\section*{Spurious photon mass and the Pauli--Villars conditions}

Use $\hbar=c=1$, Heaviside--Lorentz units, zero temperature and Euclidean momenta. The quadratic term of the effective action is $\frac12\int A_\mu\Pi_{\mu\nu}A_\nu$, so a constant in $\Pi_{\mu\nu}$ is a squared photon mass. Gauge invariance requires $q_\mu\Pi_{\mu\nu}=0$.

\textbf{(a) Solve the two-mode model.} A massless fermion of charge $e$ lives on an antiperiodic ring of length $L$:
\begin{equation}
\mathcal L=\sum_{s=\pm1}\psi_s^\dagger\left[\partial_\tau-ieA_0+s(-i\partial_x-eA_1)\right]\psi_s .
\end{equation}
The cut-off keeps $k=\mp p/2$, with $p=2\pi/L$. The static field $A_0=0$, $A_1=A\cos px$ is pure gauge, yet filling the lower level of each chirality $s$ gives an energy that depends on $A$:
\begin{equation}
H_s=-\frac s2\begin{pmatrix}p&eA\\ eA&-p\end{pmatrix},\qquad
E=-\sqrt{p^2+e^2A^2}=-p-\frac{e^2A^2}{2p}+O(A^4).
\end{equation}
For $eA/p=0.5$, $E=-1.118\,p$ instead of $-p$. Equating the $A^2$ term to $\frac14L\Pi_{11}A^2$ yields the spurious squared mass $\Pi_{11}=-e^2/\pi=-0.318\,e^2$.

\textbf{(b) Find the full tensor.} At $q=(\omega,p)$ each chirality contributes one particle--hole pair. With $v=(i,s)$ and $P_{\mu\nu}=\delta_{\mu\nu}-q_\mu q_\nu/q^2$,
\begin{equation}
\begin{aligned}
\Pi_{\mu\nu}&=\frac{e^2}{L}\sum_s\int\frac{dk_0}{2\pi}\,
\frac{v_\mu v_\nu}{(ik_0-sp/2)(ik_0+i\omega+sp/2)}\\
&=-\frac{e^2}{L}\sum_s\frac{v_\mu v_\nu}{p+is\omega}
=\frac{e^2}{\pi}\left(P_{\mu\nu}-\delta_{\mu1}\delta_{\nu1}\right).
\end{aligned}
\end{equation}
The last term violates transversality. Further modes add no pair of momentum $p$, so it survives at every cut-off $\Lambda>p/2$.

\textbf{(c) Regularise.} Add fermion loops with masses $M_i$ and weights $c_i$; the physical loop has $c_0=1$. For mass $M$, $\Pi_{\mu\nu}/e^2$ depends on $q/M$, $ML$ and $\Lambda/M$. Hence $M\to\infty$ at fixed $\Lambda/M$ gives the response of an infinite line to a constant field. Constant $A_0$ drops out of the uncut frequency integral, leaving
\begin{equation}
\Pi_{11}=-\left.\frac{\partial^2}{\partial A_1^2}\int_{-\Lambda}^{\Lambda}\frac{dk}{2\pi}\sqrt{(k-eA_1)^2+M^2}\,\right|_{A_1=0}
=-\frac{e^2}{\pi}\frac{\Lambda}{\sqrt{\Lambda^2+M^2}} .
\end{equation}
One regulator with $c_1=-1$ and $\Lambda/M=10$ reduces the spurious term to $-0.00158\,e^2$. For $\Lambda/M_i\to\infty$,
\begin{equation}
\Pi^{\rm reg}_{\mu\nu}=\frac{e^2}{\pi}\Big(P_{\mu\nu}-\delta_{\mu1}\delta_{\nu1}\sum_{i\ge0}c_i\Big),
\end{equation}
which is transverse if and only if $\sum_ic_i=0$. Adding the Maxwell term $q^2P_{\mu\nu}$ then puts the propagator pole at $q^2=-e^2/\pi$: the physical mass is $e/\sqrt\pi=0.564\,e$.

\textbf{(d) Compare with a symmetric cut-off.} Take $d=2$ or $4$ dimensions, $n=d$ spinor components and $S(k)=(i\gamma\cdot k+M)^{-1}$. The loop integrand is $-e^2\,\mathrm{tr}[S(k)\gamma_\mu S(k+q)\gamma_\nu]$. Inserting $i\gamma\cdot q=S^{-1}(k+q)-S^{-1}(k)$ gives
\begin{equation}
q_\mu\Pi_{\mu\nu}=-ne^2\int_{|k|<\Lambda}\frac{d^dk}{(2\pi)^d}\left[f_\nu(k+q)-f_\nu(k)\right],
\qquad f_\nu=\frac{k_\nu}{k^2+M^2}.
\end{equation}
A shift-invariant integral would vanish. Instead, for $M>0$, Gauss's theorem at first order in $q$ gives, with $\alpha=e^2/4\pi$,
\begin{equation}
\Pi_{\mu\nu}(0)=-\delta_{\mu\nu}\,\frac{\Lambda^2}{\Lambda^2+M^2}\times
\begin{cases}e^2/2\pi,&d=2,\\ \alpha\Lambda^2/2\pi,&d=4.\end{cases}
\end{equation}
In $d=2$ the spurious term stays finite as $\Lambda\to\infty$ but depends on the cut-off's shape: $-e^2\delta_{\mu\nu}/2\pi$ here, $-e^2\delta_{\mu1}\delta_{\nu1}/\pi$ in the model. In $d=4$ it grows as $-\alpha\Lambda^2\delta_{\mu\nu}/2\pi$.

The shift samples a shell of volume $O(|q|\Lambda^{d-1})$, where the weighted sum of the $f_\nu$ is
\begin{equation}
k_\nu\Big[\frac{\sum_ic_i}{k^2}-\frac{\sum_ic_iM_i^2}{k^4}+O(k^{-6})\Big].
\end{equation}
As $\Lambda\to\infty$, the spurious mass therefore disappears and transversality returns if
\begin{equation}
\sum_ic_i=0\quad(d=2,4),\qquad \sum_ic_iM_i^2=0\quad(d=4).
\end{equation}
The first condition is the model's. In $d=4$, the choice $c_i=(1,-2,1)$, $M_i^2\to(0,1,2)M^2$ satisfies both and multiplies the spurious term by $2M^4/[(\Lambda^2+M^2)(\Lambda^2+2M^2)]$, which is $0.000194$ at $\Lambda/M=10$ and vanishes as $\Lambda\to\infty$.

Only the curve that satisfies both conditions turns over and falls, as $2M^2/\Lambda^2$, in the plot of the $d=4$ spurious term $-\Pi_{11}(0)$, in units of $\alpha M^2/2\pi$, against $\Lambda/M$ for a massless physical fermion and fixed $M$. Without a regulator the term grows as $\Lambda^2/M^2$. A single regulator of mass $M$ with $c_1=-1$ meets only $\sum_ic_i=0$: it stops the growth but leaves a plateau, the spurious squared mass $-\alpha M^2/2\pi$.

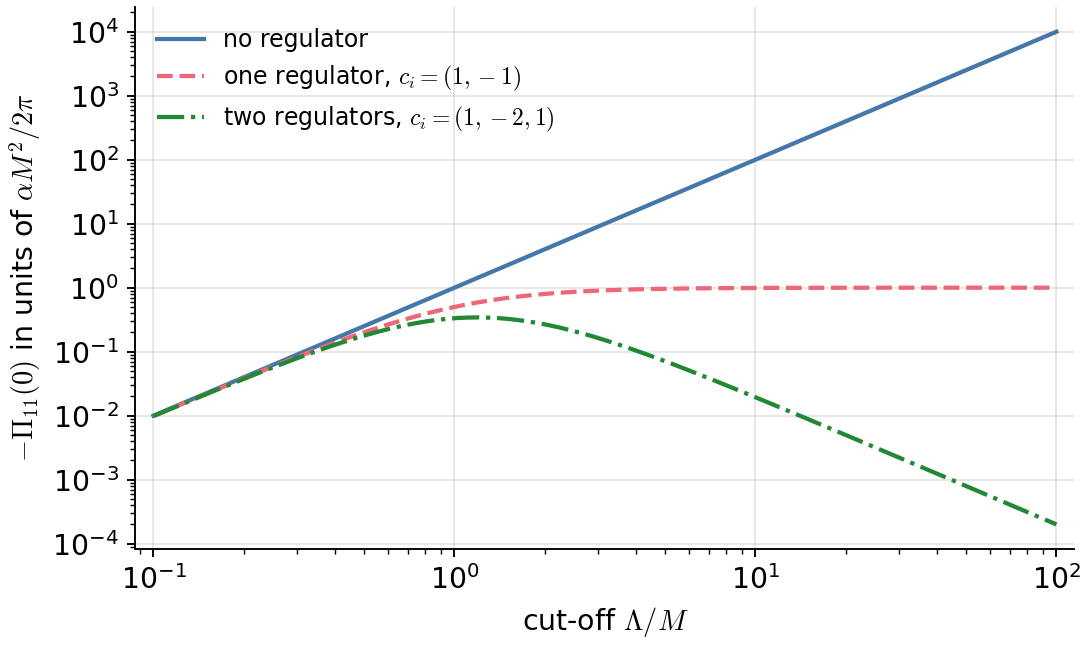

